# Does the flux jump when a dividing surface turns from a sphere into a torus?

I am treating the two methyl torsions of propane classically, with one of them as the reaction coordinate. With enough energy, the second group can rotate all the way round while the first crosses its barrier. What happens to the dividing surface there? Is the flux singular, and when do the harmonic and free-rotor formulas apply?

---

## Answer

The flux stays continuous, but its slope diverges logarithmically.

### Model

Take two classical rotors with angles $\alpha,\theta$, equal moments of inertia $J$ and no kinetic coupling:

$$H=\frac{p_\alpha^2+p_\theta^2}{2J}+V,\qquad V=V_0(s_\alpha+s_\theta)+Ws_\alpha s_\theta,\qquad s_x=\sin^2\frac{3x}{2}.$$

Assume $V_0>0$ and $B\equiv V_0+W>0$, and identify $\theta$ modulo $2\pi/3$. At $\alpha=\pi/3$ we have $\partial_\alpha V=0$ and $\partial_\alpha^2V=-\tfrac92(V_0+Ws_\theta)<0$ for every $\theta$. The cylinder $\alpha=\pi/3$, $p_\alpha=0$ is therefore invariant: it is the transition manifold. It is spanned by $\Sigma=\{\alpha=\pi/3\}$, on which

$$H_\Sigma=E_1+\frac{p_\alpha^2+p_\theta^2}{2J}+Bs_\theta,\qquad E_1=V_0.$$

The dividing surface is the level set $H_\Sigma=E$. Since $\dot\alpha=p_\alpha/J$, trajectories cross its half $p_\alpha>0$ forwards.

### Topology

The sets $H_\Sigma\le E$ are compact, so by Morse theory their topology changes only at critical values, by handle attachment. There are two critical points, with zero momenta and $\partial_\theta^2V=\pm9B/2$:

- $\theta=0$, at $E_1$, is a minimum of $H_\Sigma$. A ball appears, bounded by a sphere $S^2$.
- $\theta=\pi/3$, at $E_2=E_1+B$, is an index-two saddle of $V$. It has index one in $H_\Sigma$, because $\alpha$ is fixed. A one-handle joins the ball to itself around the $\theta$ circle, and the boundary becomes a torus $\mathbb T^2$.

On the full circle $0\le\theta<2\pi$, three spheres merge into one torus, and the flux below is tripled.

### Dimensional analysis

The forward flux is

$$\phi=\int_{p_\alpha>0}\frac{p_\alpha}{J}\,\delta(E-H_\Sigma)\,dp_\alpha\,d\theta\,dp_\theta .$$

Integrating over $p_\alpha$ leaves the area of the region $p_\theta^2/2J+Bs_\theta\le E-E_1$. The quantities $J$, $B$ and $E-E_1$ involve two dimensions, energy and time, so they form one dimensionless group. Define it, a frequency and an action by

$$\epsilon=\frac{E-E_1}{B},\qquad \omega=3\sqrt{\frac{B}{2J}},\qquad \phi_c=\frac{8B}{\omega}.$$

With $u=3\theta/2$, the area is

$$\phi=\phi_cf(\epsilon),\qquad f=\int_0^{u_m}\sqrt{\epsilon-\sin^2u}\,du,$$

where $u_m=\arcsin\sqrt\epsilon$ for $\epsilon<1$ and $\pi/2$ otherwise.

Differentiating gives $d\phi/dE=\oint J\,|d\theta/p_\theta|=T$, the total period of the boundary orbits. These are one libration below $E_2$ and two opposite rotations above it.

Let $\mathbf K(m)$ and $\mathbf E(m)$ be the integrals of $(1-m\sin^2v)^{\mp1/2}$ over $0\le v\le\pi/2$. Substituting $\sin u=\sqrt\epsilon\sin v$ for $\epsilon<1$, and factoring out $\sqrt\epsilon$ for $\epsilon>1$, gives

| Range | $f$ | $\omega T/4$ |
|---|---|---|
| $0<\epsilon<1$ | $\mathbf E(\epsilon)-(1-\epsilon)\mathbf K(\epsilon)$ | $\mathbf K(\epsilon)$ |
| $\epsilon>1$ | $\sqrt\epsilon\,\mathbf E(1/\epsilon)$ | $\mathbf K(1/\epsilon)/\sqrt\epsilon$ |

### Energy regimes

**Small $\epsilon$.** Expanding $\mathbf K$ gives $T=T_0(1+\epsilon/4+\dots)$ with $T_0=2\pi/\omega$. Integrating yields the harmonic flux and its correction:

$$\phi=T_0(E-E_1)\left(1+\frac\epsilon8+\dots\right).$$

**Near the bifurcation.** Put $\eta=\epsilon-1$. As $m\to1$, $\mathbf K\simeq\tfrac12\ln[16/(1-m)]$, so on both sides

$$T\simeq\frac2\omega\ln\frac{16}{|\eta|},\qquad \frac{\phi}{\phi_c}\simeq1+\frac\eta4\left(1+\ln\frac{16}{|\eta|}\right).$$

Here $f(1)=\int_0^{\pi/2}\cos u\,du=1$. The flux is thus continuous, with a vertical tangent. Reaching $T=nT_0$ at large $n$ requires $|\eta|\simeq16e^{-\pi n}$.

**Large $\epsilon$.** Expanding $\mathbf E$ gives the free-rotor flux and its correction:

$$\phi=\frac{4\pi}{3}\sqrt{2J(E-E_1)}\left(1-\frac1{4\epsilon}-\dots\right).$$

**Crossovers.** The leading forms $f=\pi\epsilon/4$ and $f=\pi\sqrt\epsilon/2$ intersect at $\epsilon=4$. The full flux exceeds the first by 5% at $\epsilon=$ 0.345, and falls short of the second by the same fraction at $\epsilon=$ 5.20.

The flux passes without a jump through $\epsilon=1$, where the sphere becomes a torus, while its slope $df/d\epsilon=\omega T/8$ has a logarithmically divergent spike. Plotted against $\epsilon$, the full $f=\phi/\phi_c$ follows the harmonic line at low energy and approaches the free-rotor curve from below at high energy. In these reduced variables the curves are the same for all $J$ and $B$.

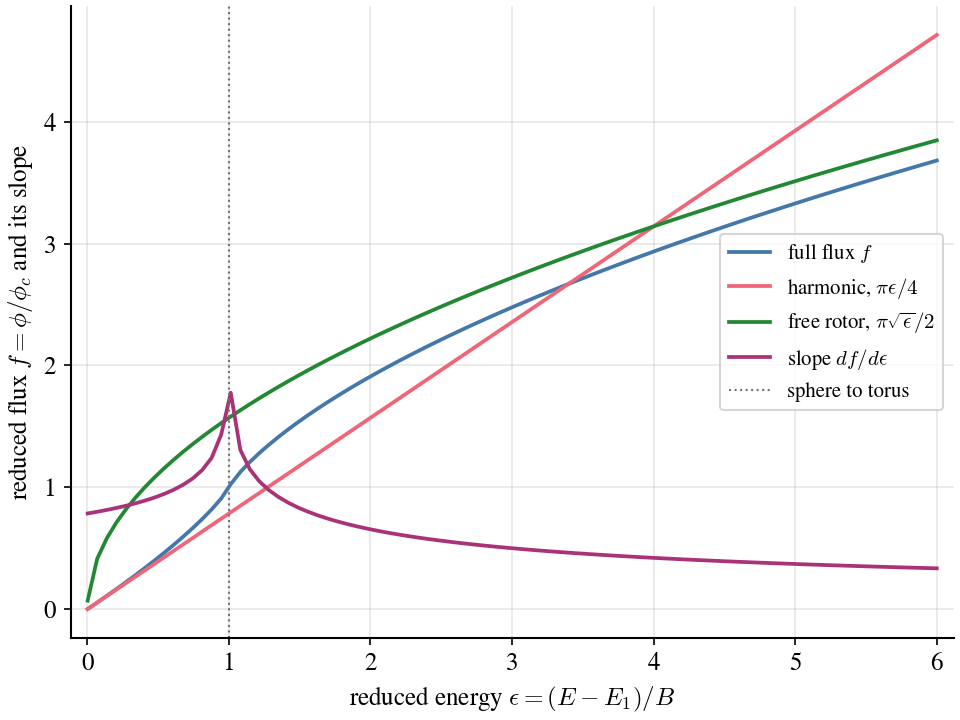

### Coupling and temperature

The coupling $w=W/V_0$ enters through $B=V_0(1+w)$. Weak coupling multiplies $\phi_c$ by $1+w/2+\dots$. At fixed $E>E_1$, large $w$ sends $\epsilon\to0$, so $\phi\propto(1+w)^{-1/2}$. For $w\to-1$ the energy range of the sphere closes and $\epsilon\to\infty$.

At inverse temperature $\beta$, set $b=\beta B$. Integration by parts turns $\int\phi\,e^{-\beta(E-E_1)}dE$ into $\beta^{-1}$ times the Boltzmann integral over $(\theta,p_\theta)$. Its ratio to the harmonic value $T_0/\beta^2$ is

$$R=\sqrt{\pi b}\,e^{-b/2}I_0(b/2),$$

with $I_0$ the modified Bessel function. This is analytic for $b>0$, so the bifurcation leaves no singularity in temperature. The expansions of $I_0$ give $R\simeq1+1/(4b)$ for large $b$ and $R\simeq\sqrt{\pi b}\,(1-b/2)$ for small $b$. The leading forms cross at $b=1/\pi$.

### Numbers for a propane-like model

Assume $V_0=$ 140 meV, $W=$ −10 meV and $J=$ 3 amu Å². This model has $E_2=$ 270 meV, $\hbar\omega=$ 28.6 meV and $T_0=$ 145 fs.

| $\epsilon$ | $E$ (meV) | Surface | $\phi/2\pi\hbar$ | $T$ (fs) |
|---|---|---|---|---|
| 1/10 | 153 | sphere | 0.461 | 149 |
| 1/2 | 205 | sphere | 2.46 | 171 |
| 1 | 270 | pinched torus | 5.80 | $\infty$ |
| 2 | 400 | torus | 11.1 | 121 |
| 6 | 920 | torus | 21.3 | 61.9 |

The period exceeds $2T_0$ from 4.0 meV below $E_2$ to 3.8 meV above it. Across this window the flux grows by 0.63 times $2\pi\hbar$, less than one Planck cell.

At 300 K, $b=$ 5.03 and $R=$ 1.07. Energies above $E_2$, where the surface is a torus, carry 4.9% of the model's thermal flux.